Dear colleague,

The area under your energy-loss spectrum, weighted with the energy, counts electrons. Below I derive this from a double commutator and then apply it to a model of an aluminium line.

\textbf{Premises.} There are $N$ nonrelativistic electrons of mass $m$ and charge $-e$, with $e>0$, in the field of fixed ions:
\begin{equation}
H=\sum_{j=1}^{N}\frac{\mathbf p_j^2}{2m}+U(\mathbf r_1,\dots,\mathbf r_N).
\label{eq:H}
\end{equation}
The real function $U$ contains the ionic potential and the electron--electron repulsion. It is local, so it commutes with every $\mathbf r_j$, and it does not act on spin. The states $|n\rangle$ form a complete orthonormal set of antisymmetric eigenstates with energies $E_n$, and $|0\rangle$ is a ground state. I write $E_{n0}=E_n-E_0$ and $A_{n0}=\langle n|A|0\rangle$, use SI units, and assume that the operators below map $|0\rangle$ to states on which $H$ is defined and that the sums converge.

\textbf{1. The double commutator.} For any operator $A$, Hermitian or not, multiplying out gives
\begin{equation}
[A^\dagger,[H,A]]=A^\dagger HA-A^\dagger AH-HAA^\dagger+AHA^\dagger .
\end{equation}
In the ground state, the $H$ at the outer right or left becomes $E_0$. Hence
\begin{equation}
\langle0|[A^\dagger,[H,A]]|0\rangle
=\langle0|A^\dagger(H-E_0)A|0\rangle+\langle0|A(H-E_0)A^\dagger|0\rangle .
\end{equation}
Inserting the complete set next to each $H-E_0$ yields
\begin{equation}
\langle0|[A^\dagger,[H,A]]|0\rangle
=\sum_n E_{n0}\left(|A_{n0}|^2+|(A^\dagger)_{n0}|^2\right).
\label{eq:double}
\end{equation}
If $A=A^\dagger$, the two terms coincide and
\begin{equation}
\sum_n E_{n0}|A_{n0}|^2=\tfrac12\langle0|[A,[H,A]]|0\rangle .
\label{eq:herm}
\end{equation}

\textbf{2. The dipole sum.} Let the system be bound in unbounded space and take $X=\sum_j x_j$. Since $U$ commutes with $X$, the kinetic energy alone contributes. From $[p_x^2,x]=p_x[p_x,x]+[p_x,x]p_x=-2i\hbar p_x$ we get
\begin{equation}
[H,X]=-\frac{i\hbar}{m}\sum_j p_{jx},\qquad
[X,[H,X]]=-\frac{i\hbar}{m}\,(i\hbar N)=\frac{N\hbar^2}{m}.
\end{equation}
With the oscillator strengths $f_n=(2m/\hbar^2)E_{n0}|X_{n0}|^2$, equation \eqref{eq:herm} becomes the Thomas--Reiche--Kuhn rule
\begin{equation}
\sum_n f_n=N .
\end{equation}

\textbf{3. The density sum.} A loss experiment transfers a wavevector $\mathbf q$. I now place the electrons in a periodic box of volume $\Omega$, with $U$ periodic in each coordinate and $\mathbf q\neq0$ one of the wavevectors allowed by the box. The operator is
\begin{equation}
\rho=\sum_j e^{i\mathbf q\cdot\mathbf r_j},\qquad
\rho^\dagger=\sum_j e^{-i\mathbf q\cdot\mathbf r_j}.
\end{equation}
It is not Hermitian, so we need \eqref{eq:double} instead of \eqref{eq:herm}. The shift relation $\mathbf p_j e^{i\mathbf q\cdot\mathbf r_j}=e^{i\mathbf q\cdot\mathbf r_j}(\mathbf p_j+\hbar\mathbf q)$ gives
\begin{equation}
[H,\rho]=\sum_j e^{i\mathbf q\cdot\mathbf r_j}
\left(\frac{\hbar\,\mathbf q\cdot\mathbf p_j}{m}+\frac{\hbar^2q^2}{2m}\right).
\end{equation}
In the commutator with $\rho^\dagger$, the term containing $\mathbf p_j$ survives, and in it the $j$th exponential of $\rho^\dagger$. The same shift relation with $-\mathbf q$ gives $[e^{-i\mathbf q\cdot\mathbf r_j},\mathbf q\cdot\mathbf p_j]=\hbar q^2e^{-i\mathbf q\cdot\mathbf r_j}$. The exponentials cancel:
\begin{equation}
[\rho^\dagger,[H,\rho]]=\sum_j\frac{\hbar^2q^2}{m}=\frac{N\hbar^2q^2}{m}.
\label{eq:rhocomm}
\end{equation}

To split the two sums in \eqref{eq:double}, use the reality of $H$. In the basis of positions and $z$-components of spin, the real and imaginary parts of an eigenfunction each satisfy the same eigenvalue equation. All eigenfunctions can therefore be chosen real, and I choose $|0\rangle$ and the $|n\rangle$ so. Complex conjugation of the matrix element then turns $\rho$ into $\rho^\dagger$:
\begin{equation}
(\rho^\dagger)_{n0}=(\rho_{n0})^*,\qquad |(\rho^\dagger)_{n0}|^2=|\rho_{n0}|^2 .
\label{eq:real}
\end{equation}
Equations \eqref{eq:double}, \eqref{eq:rhocomm} and \eqref{eq:real} give the f-sum rule
\begin{equation}
\sum_nE_{n0}|\rho_{n0}|^2=\frac{N\hbar^2q^2}{2m}.
\label{eq:fsum}
\end{equation}

\textbf{4. From matrix elements to your spectrum.} Apply a weak external potential energy $u\,e^{i\mathbf q\cdot\mathbf r-i\omega t}$ plus its complex conjugate, switched on as $e^{\eta t}$ with $\eta\to0^+$. The perturbation is $H'=e^{\eta t}(u\,e^{-i\omega t}\rho+u^*e^{i\omega t}\rho^\dagger)$. Write the perturbed state as $e^{-iE_0t/\hbar}|0\rangle+\sum_nc_ne^{-iE_nt/\hbar}|n\rangle$. To first order, $i\hbar\dot c_n=H'_{n0}e^{iE_{n0}t/\hbar}$, which integrates to
\begin{equation}
c_n=\frac{u\,\rho_{n0}\,e^{i(E_{n0}-\hbar\omega)t/\hbar+\eta t}}{\hbar\omega-E_{n0}+i\hbar\eta}
-\frac{u^*(\rho^\dagger)_{n0}\,e^{i(E_{n0}+\hbar\omega)t/\hbar+\eta t}}{\hbar\omega+E_{n0}-i\hbar\eta}.
\end{equation}
The Fourier component of the electron density at $\mathbf q$ is $\langle\rho^\dagger\rangle/\Omega$. Collecting its terms proportional to $e^{-i\omega t}$, from $c_n$ and from $c_n^*$, and using \eqref{eq:real}, we find the induced amplitude
\begin{equation}
\delta n=\frac{u}{\Omega}\sum_n|\rho_{n0}|^2
\left(\frac{1}{\hbar\omega-E_{n0}+i\hbar\eta}-\frac{1}{\hbar\omega+E_{n0}+i\hbar\eta}\right).
\end{equation}
Terms with $E_{n0}=0$ cancel. By Poisson's equation this density adds the potential energy $e^2\delta n/(\varepsilon_0q^2)$. Define $1/\varepsilon(\mathbf q,\omega)$ as the ratio of total to external potential at the same $\mathbf q$ and $\omega$. Then
\begin{equation}
\frac1\varepsilon=1+\frac{e^2}{\varepsilon_0q^2\Omega}\sum_n|\rho_{n0}|^2
\left(\frac{1}{\hbar\omega-E_{n0}+i\hbar\eta}-\frac{1}{\hbar\omega+E_{n0}+i\hbar\eta}\right).
\label{eq:eps}
\end{equation}
Let $E=\hbar\omega>0$. Since $\mathrm{Im}\,(x+i0^+)^{-1}=-\pi\delta(x)$, the loss function is
\begin{equation}
L(E)\equiv-\mathrm{Im}\frac1\varepsilon
=\frac{\pi e^2}{\varepsilon_0q^2\Omega}\sum_{E_{n0}>0}|\rho_{n0}|^2\,\delta(E-E_{n0}).
\end{equation}
Multiply by $E$, integrate, and insert \eqref{eq:fsum}. The factor $q^2$ drops out. With $n_e=N/\Omega$,
\begin{equation}
\int_0^\infty E\,L(E)\,dE=\frac{\pi}{2}E_p^2,\qquad
E_p^2=\frac{\hbar^2n_ee^2}{\varepsilon_0m}.
\label{eq:loss}
\end{equation}

\textbf{5. Where the plasmon sits.} Add two premises for $q\to0$: one excitation energy $E_1$ carries the whole sum, and the metal screens a static potential completely, $1/\varepsilon\to0$ at $E=0$. By \eqref{eq:fsum} the summed $|\rho_{n0}|^2$ equals $N\hbar^2q^2/(2mE_1)$. Away from the resonance, \eqref{eq:eps} becomes
\begin{equation}
\frac1\varepsilon=1+\frac{E_p^2}{2E_1}\left(\frac1{E-E_1}-\frac1{E+E_1}\right)
=1+\frac{E_p^2}{E^2-E_1^2}.
\end{equation}
Static screening requires $1-E_p^2/E_1^2=0$, so $E_1=E_p$ and $\varepsilon=1-E_p^2/E^2$. The sum rule fixes the weight, and screening fixes the position.

To give the line a width, I model damping by a constant energy $\Gamma$:
\begin{equation}
\varepsilon=1-\frac{E_p^2}{E(E+i\Gamma)},\qquad
L(E)=\frac{E_p^2\,\Gamma E}{(E^2-E_p^2)^2+\Gamma^2E^2}.
\label{eq:drude}
\end{equation}
This form obeys \eqref{eq:loss}. Put $v=E-E_p^2/E$, which runs from $-\infty$ to $\infty$, with $dE=\tfrac12\bigl(1+v/\sqrt{v^2+4E_p^2}\bigr)dv$. The odd part integrates to zero, and
\begin{equation}
\int_0^\infty E\,L\,dE=E_p^2\,\Gamma\int_{-\infty}^{\infty}\frac{dv}{2(v^2+\Gamma^2)}=\frac{\pi}{2}E_p^2 .
\end{equation}

\textbf{6. A numerical illustration.} I model the aluminium line as an fcc metal with an assumed cubic cell edge $a$ of 4 \AA, an assumed number $z$ of 3 conduction electrons per atom, and an assumed damping $\Gamma$ of 1 eV. The Hamiltonian \eqref{eq:H} contains these conduction electrons in a local potential, and the loss function is \eqref{eq:drude}. The numbers that follow belong to this model.

With four atoms per cell, $n_e=4z/a^3$ is 188 electrons per nm$^3$. The plasmon energy $E_p$ is 16.1 eV, and the full integral in \eqref{eq:loss} is 406 eV$^2$.

Suppose your spectrum ends at $E_c$, here 30 eV, which lies above the plasmon energy. Solving \eqref{eq:loss} for the density and multiplying by the volume per atom, $a^3/4$, defines the number of electrons per atom counted in the window:
\begin{equation}
z_{\mathrm{eff}}(E_c)=\frac{a^3}{4}\,\frac{2\varepsilon_0m}{\pi\hbar^2e^2}\int_0^{E_c}E\,L(E)\,dE .
\end{equation}
Numerical integration of \eqref{eq:drude} gives 395 eV$^2$ for the integral and 2.92 for $z_{\mathrm{eff}}$. The window misses 2.67 percent of the sum. Because $L$ is positive at every $E>0$, the missing part lies in the tail above $E_c$, and extending the window moves the count up towards $z$.

How far beyond the plasmon line must your spectrum extend for the count to come close to $z$? The plot shows $z_{\mathrm{eff}}$ against the end of the window $E_c$, with $a$ = 4 \AA, $z$ = 3 and $\Gamma$ = 1 eV held fixed. The count rises steeply around $E_p$ and then approaches $z$ slowly from below.

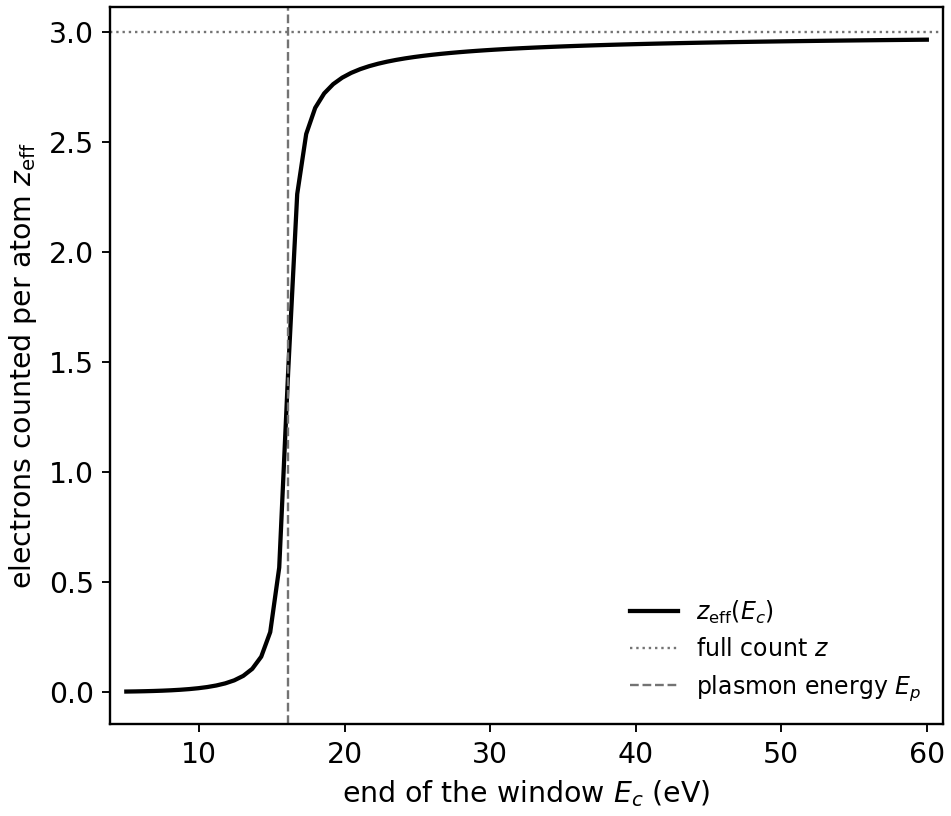

